SPILLING PARAMETER FOR PROJECTION ON ATOMIC ORBITALS

Conventions

The crystal has lattice vectors R, reciprocal lattice vectors G and a primitive cell of volume Ω. Scalar products of Bloch functions with the same wave vector k are integrals over one cell, and ‖f‖² = ⟨f|f⟩. A dagger denotes the adjoint, and 1 also stands for a unit operator or matrix. States carry no spin index.

The Brillouin zone is sampled at Nk points of equal weight. At each point Nb orthonormal Bloch states ψ_nk are selected, the same number at every k.

The cell carries M localized orbitals χ_μ centred at positions τ_μ. Their Bloch sums

φ_μk(r) = Σ_R exp(ik·R) χ_μ(r − τ_μ − R)   (1)

are taken to converge and to be linearly independent at every sampled k. They need not be orthogonal or normalized.

At fixed k, collect the functions as columns: Φ = (φ_1, …, φ_M) and Ψ = (ψ_1, …, ψ_Nb). Then Ψ†Ψ = 1. Define

S = Φ†Φ,  S_μν = ⟨φ_μ|φ_ν⟩;   A = Φ†Ψ,  A_μn = ⟨φ_μ|ψ_n⟩.   (2)

The label k is dropped where a single point is meant.

Problem 1. The projector

Show that S is invertible. Construct the orthogonal projector on the span of the orbitals, and find the combination Φc closest to a given state ψ.

Solution. For any column c ≠ 0, linear independence gives c†Sc = ‖Φc‖² > 0. So S is Hermitian and positive definite, and so is its inverse. Put

P(k) = ΦS⁻¹Φ† = Σ_μν |φ_μk⟩ (S⁻¹)_μν ⟨φ_νk|.   (3)

Then P† = P, P² = ΦS⁻¹SS⁻¹Φ† = P and PΦ = Φ. Every Pψ lies in the span, and every vector of the span is left unchanged. Hence P is the orthogonal projector on the span, and Φ†(1 − P) = 0.

Split ψ − Φc into (1 − P)ψ and Pψ − Φc. The first part is orthogonal to the span and the second lies in it, so

‖ψ − Φc‖² = ‖(1 − P)ψ‖² + ‖Pψ − Φc‖².   (4)

The minimum is reached at Φc = Pψ, that is, at c = S⁻¹Φ†ψ.

Problem 2. Lost norm and bounds

The spilling parameter is

s = (1/(Nk Nb)) Σ_k Σ_n ⟨ψ_nk|1 − P(k)|ψ_nk⟩.   (5)

Interpret it, show that 0 ≤ s ≤ 1, and express it through S and A.

Solution. The operator 1 − P is Hermitian and equal to its square. For a normalized state,

⟨ψ|1 − P|ψ⟩ = ‖(1 − P)ψ‖² = 1 − ‖Pψ‖².   (6)

This is the fraction of the squared norm lost when ψ is replaced by Pψ; call it the loss of ψ. By (4) it is also the smallest squared error with which the orbitals can represent ψ. The spilling is the mean loss over the selected bands and the sampled points.

The middle form of (6) is non-negative and the last form is at most 1. Each loss lies in [0, 1], and so does the mean. The value s = 0 means that every selected state lies in the span. The value s = 1 means that every selected state is orthogonal to every orbital.

Define the Nb × Nb loss matrix L and the spilling s_k at one point:

L = Ψ†(1 − P)Ψ = 1 − A†S⁻¹A,   s_k = (tr L)/Nb,   s = (1/Nk) Σ_k s_k.   (7)

The diagonal element L_nn is the loss of band n.

Problem 3. Two invariances

Show that s is unchanged (a) by Φ → ΦT, with T any non-singular M × M matrix, and (b) by Ψ → ΨU, with U any unitary Nb × Nb matrix. Both matrices may depend on k.

Solution. (a) The overlap matrix becomes T†ST, with inverse T⁻¹S⁻¹(T†)⁻¹. The projector becomes

ΦT T⁻¹S⁻¹(T†)⁻¹ T†Φ† = ΦS⁻¹Φ† = P.

So P, L and s depend on the orbitals through their span. Rescaling, hybridizing or orthogonalizing the orbitals changes none of them.

(b) The new states are orthonormal, since U†Ψ†ΨU = 1. The loss matrix becomes U†LU, and tr(U†LU) = tr(LUU†) = tr L. Thus s is unchanged, and so are the eigenvalues of L. The individual losses L_nn can change. The mixing here acts among the selected states at one k.

Problem 4. Adding orbitals

Keep Φ and append further Bloch sums, collected as columns of X. The enlarged set is linearly independent. Find the change in s.

Solution. Put B = Φ†X and D = X†X. Remove from X its part in the old span:

X⊥ = (1 − P)X = X − ΦS⁻¹B.

The overlaps of these functions with each other and with the bands are

Z = X⊥†X⊥ = D − B†S⁻¹B,   Y = X⊥†Ψ = X†Ψ − B†S⁻¹A.   (8)

If X⊥c vanished for some c ≠ 0, then Xc would lie in the old span, against the premise. So Z is positive definite.

The set (Φ, X⊥) follows from (Φ, X) by a triangular mixing with unit diagonal, which is non-singular. By Problem 3 both sets have the same projector P′. Since Φ†X⊥ = 0, the overlap matrix of (Φ, X⊥) is block diagonal, with blocks S and Z. Equation (3) gives

P′ = P + X⊥Z⁻¹X⊥†.   (9)

Insert this in (5). The new spilling s′ obeys

s − s′ = (1/(Nk Nb)) Σ_k tr(Y†Z⁻¹Y) ≥ 0.   (10)

Each diagonal element of Y†Z⁻¹Y is non-negative, because Z⁻¹ is positive definite. So neither s nor the loss of any single band can rise when orbitals are added. The spilling stays the same if and only if Y = 0 at every sampled k.

Problem 5. A case in three dimensions

Take one k point and one real normalized state ψ = (u, v, w). The orbitals are φ_1 = (1, 0, 0) and φ_2 = (cos θ, sin θ, 0), with 0 < θ < π. Find s from (7) and from (10). Then examine what happens if S⁻¹ is omitted, and whether a larger set must spill less than a smaller one.

Solution. Here S has diagonal elements 1 and off-diagonal elements cos θ. The overlaps with ψ are A_1 = u and A_2 = u cos θ + v sin θ. Therefore

A†S⁻¹A = (A_1² + A_2² − 2A_1A_2 cos θ)/sin²θ = u² + v²,

and s = w². The angle drops out, since the span is the same plane for every θ.

With φ_1 alone the spilling is 1 − u². Adding φ_2 gives Z = sin²θ and Y = v sin θ. By (10) the spilling falls by v², to w² again. For v = −u cot θ the added orbital is orthogonal to ψ, yet the fall is u² cot²θ. The gain is governed by Y, which can be non-zero when the direct overlap vanishes.

Replacing S⁻¹ by 1 gives 1 − A_1² − A_2². For ψ = φ_1 this equals −cos²θ, although the true loss is zero. The inverse overlap matrix is therefore needed for the bounds of Problem 2.

The true loss stays at w² = 1/9 for every angle, while the expression without S⁻¹ swings between −1/3 and 5/9, as the plot shows for the fixed state ψ = (2/3, 2/3, 1/3). Within 0 < θ < π the two agree only at θ = π/2, where the orbitals are orthonormal. Omitting S⁻¹ underestimates the loss of this state at smaller angles, even making it negative, and overestimates it at larger ones.

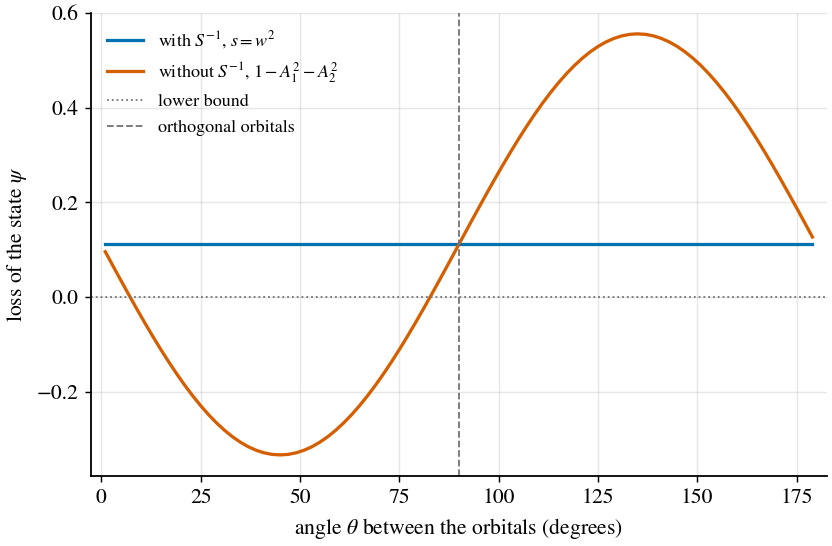

For ψ = (0, 0, 1) the pair φ_1, φ_2 has s = 1, while the single orbital (0, 0, 1) has s = 0. The ordering (10) holds for nested sets; the number of orbitals does not decide it.

Problem 6. What the spilling controls

(a) Bound the largest loss of any normalized combination of the selected states at one k. (b) Find a lower bound on s for M < Nb. (c) With two electrons in each selected state, find the total population of the orthonormalized orbitals.

Solution. (a) The combination Ψc with c†c = 1 has loss c†Lc, which lies in [0, 1] by (6). So the eigenvalues of L lie in [0, 1], and the largest, λ_max, is the largest loss. The eigenvalues are non-negative and add up to Nb s_k. Hence

s_k ≤ λ_max ≤ Nb s_k.   (11)

The projected states PΨ have the overlap matrix Ψ†PΨ = 1 − L. They are linearly independent if and only if λ_max < 1. By (11), s_k < 1/Nb is sufficient.

(b) The matrix A†S⁻¹A has rank at most M. So at least Nb − M eigenvalues of L equal 1 at each k, and

s ≥ 1 − M/Nb.   (12)

(c) The Löwdin orbitals, the columns η_μ of ΦS^(−1/2), are orthonormal and have the same span as Φ. Thus P = Σ_μ |η_μ⟩⟨η_μ|. Define the population per cell of orbital μ as

n_μ = (2/Nk) Σ_k Σ_n |⟨η_μk|ψ_nk⟩|².

Summing over μ restores P, and (5) gives

Σ_μ n_μ = 2Nb (1 − s).   (13)

Of the 2Nb electrons per cell, 2Nb s are assigned to no orbital.

Problem 7. Plane-wave form

The bands are expanded in the orthonormal plane waves Ω^(−1/2) exp(iq·r), with q = k + G. Find the coefficients of the Bloch sums. Evaluate them for χ(r) = p(r) exp(−αr²), with α > 0 and p one of the following polynomials of degree l:

s shell (l = 0): 1
p shell (l = 1): x, y, z
d shell (l = 2): xy, yz, zx, x² − y², 2z² − x² − y²

Solution. Multiply (1) by Ω^(−1/2) exp(−iq·r) and integrate over the cell. In term R substitute r′ = r − τ_μ − R. The factor exp(i(k − q)·R) equals 1, and the shifted cells fill all space:

Φ_Gμ = Ω^(−1/2) exp(−iq·τ_μ) F_μ(q),   F_μ(q) = ∫ exp(−iq·r) χ_μ(r) d³r.   (14)

Now Φ and Ψ are matrices with rows labelled by G, and the products in (2) are sums over G.

The Gaussian integrals factorize. In one dimension the transform of exp(−αx²) is g = (π/α)^(1/2) exp(−q_x²/(4α)). Each factor x acts on the transform as i ∂/∂q_x. So x exp(−αx²) transforms to −i q_x g/(2α), and x² exp(−αx²) transforms to [1/(2α) − q_x²/(4α²)] g. The constant 1/(2α) cancels in x² − y² and in 2z² − x² − y². For all nine polynomials,

F(q) = (π/α)^(3/2) (−i/(2α))^l p(q) exp(−q²/(4α)).   (15)

By Problem 3 the factors that do not depend on q can be dropped.

Problem 8. A model of the silicon valence bands

Take a diamond lattice with cubic lattice constant a and two atoms per cell, at ±τ with τ = (a/8)(1, 1, 1). Write q = (2π/a)Q and G − G′ = (2π/a)K. The components of K are integers, all even or all odd. The model Hamiltonian has a local pseudopotential:

H_GG′ = E_0 Q² δ_GG′ + V(K²) cos[π(K_x + K_y + K_z)/4],   E_0 = (ħ²/(2m_e))(2π/a)².   (16)

The assumed parameters are a = 5.4 Å, V(3) = −2.9 eV, V(8) = 0.5 eV and V(11) = 1.1 eV; all other V are zero. Eight electrons per cell fill the four lowest bands, so Nb = 4.

Keep the plane waves in the cube |Q_x|, |Q_y|, |Q_z| < 4. The model orbitals are defined by the coefficients (14) inside this cube and by zero outside it. Their assumed exponents are α = 0.6 Å⁻² for the s and p shells and α = 1.0 Å⁻² for the d shell.

Sample the zone at 32 points, in units of 2π/a: the 8 points (±1/4, ±1/4, ±1/4), and the 24 points obtained from (±3/4, ±1/4, ±1/4) by permuting components.

Bring the orbitals to real form, decide whether sp³ hybrids differ in spilling from s and p orbitals, and reduce the sum over k.

Solution. The same orbital on the two atoms carries the phases exp(−iq·τ) and exp(+iq·τ). Their sum and difference are a non-singular mixing. Up to constant factors, each polynomial thus supplies two real columns,

p(Q) exp(−bQ²) cos γ   and   p(Q) exp(−bQ²) sin γ,   (17)

with γ = q·τ = π(Q_x + Q_y + Q_z)/4 and b = π²/(αa²). The parameters give E_0 = 5.16 eV, b = 0.564 for s and p, and b = 0.338 for d. The matrix (16) is real and symmetric, so Ψ can be chosen real as well.

Three nested sets result: the s set with M = 2, the sp³ set with M = 8, and the sp³d⁵ set with M = 18.

From normalized orbitals form the hybrids (s ± p_x ± p_y ± p_z)/2. Take an even number of minus signs on the atom at −τ and an odd number on the atom at +τ. On each atom the 4 × 4 mixing matrix is orthogonal. By Problem 3 the hybrids have the same spilling as the s and p orbitals.

A space-group operation of diamond maps Bloch functions at k unitarily on those at the rotated k. It maps atoms on atoms and complete shells on complete shells. Its point-group part is a signed permutation of x, y, z, which preserves the cube of plane waves. It therefore carries the orbital span into the orbital span. It also commutes with the Hamiltonian, so it carries the space of the four lowest states into the corresponding space, provided a gap separates band 4 from band 5. By Problem 3, s_k is then the same at symmetry-related points. With k₁ = (1/4, 1/4, 1/4) and k₂ = (3/4, 1/4, 1/4), the weights are 8/32 and 24/32:

s = (1/4) s_k₁ + (3/4) s_k₂.   (18)

At both points each component of Q takes four values for even G and four for odd G. The cube holds 2 × 4³ = 128 plane waves.

Problem 9. Spilling on the sp³ and sp³d⁵ sets

For the model of Problem 8, find the spilling of each set, the loss of each band, the gain from the d shell, the largest loss and the unassigned charge.

Solution. Diagonalize (16) at k₁ and k₂, and take the four lowest eigenvectors as Ψ. The gap from band 4 to band 5 is 3.19 eV at k₁ and 4.17 eV at k₂, so (18) applies. Build Φ from (17). The 18 × 18 overlap matrix is positive definite at both points, so all three sets are linearly independent. Equations (7) and (18) give:

s set: s_k₁ = 63.0 %, s_k₂ = 55.0 %, s = 57.0 %
sp³ set: s_k₁ = 2.20 %, s_k₂ = 1.40 %, s = 1.60 %
sp³d⁵ set: s_k₁ = 0.492 %, s_k₂ = 0.480 %, s = 0.483 %

The values fall along the nested sets, as (10) requires. The s set has two orbitals for four bands and obeys the bound s ≥ 1/2 from (12).

The losses L_nn in percent, for bands 1 to 4 in order of rising energy, are:

k₁, sp³: 1.30, 1.84, 2.82, 2.82
k₁, sp³d⁵: 0.925, 0.425, 0.309, 0.309
k₂, sp³: 1.42, 1.63, 0.976, 1.59
k₂, sp³d⁵: 0.652, 0.472, 0.416, 0.379

Bands 3 and 4 are degenerate at k₁. Their 2 × 2 block of L is a multiple of the unit matrix, so their losses do not depend on the choice of eigenvectors.

Now take the sp³ set as Φ and the ten d columns as X. Equation (10) gives a gain of 1.12 percentage points, equal to the difference of the two spillings above. The d shell thus removes 69.9 % of the sp³ spilling. Used as a set by itself, the d shell captures 30.2 % of the squared norm on average. This differs from the gain because (10) involves X⊥, the part of the d functions orthogonal to the sp³ span.

The largest loss of any normalized combination of valence states at a sampled point is λ_max = 2.82 % for sp³ and 0.936 % for sp³d⁵. Both are below 100 %. By Problem 6 the four projected states stay linearly independent at every sampled point in both sets.

By (13), the sp³ set accounts for 7.872 of the 8 valence electrons per cell and leaves 0.128 unassigned. The sp³d⁵ set accounts for 7.961 and leaves 0.0386 unassigned.

For this model, with its assumed potential and radial functions and its stated plane-wave cube and k mesh, the valence bands lose on average 1.60 % of their squared norm on the sp³ set and 0.483 % on the sp³d⁵ set.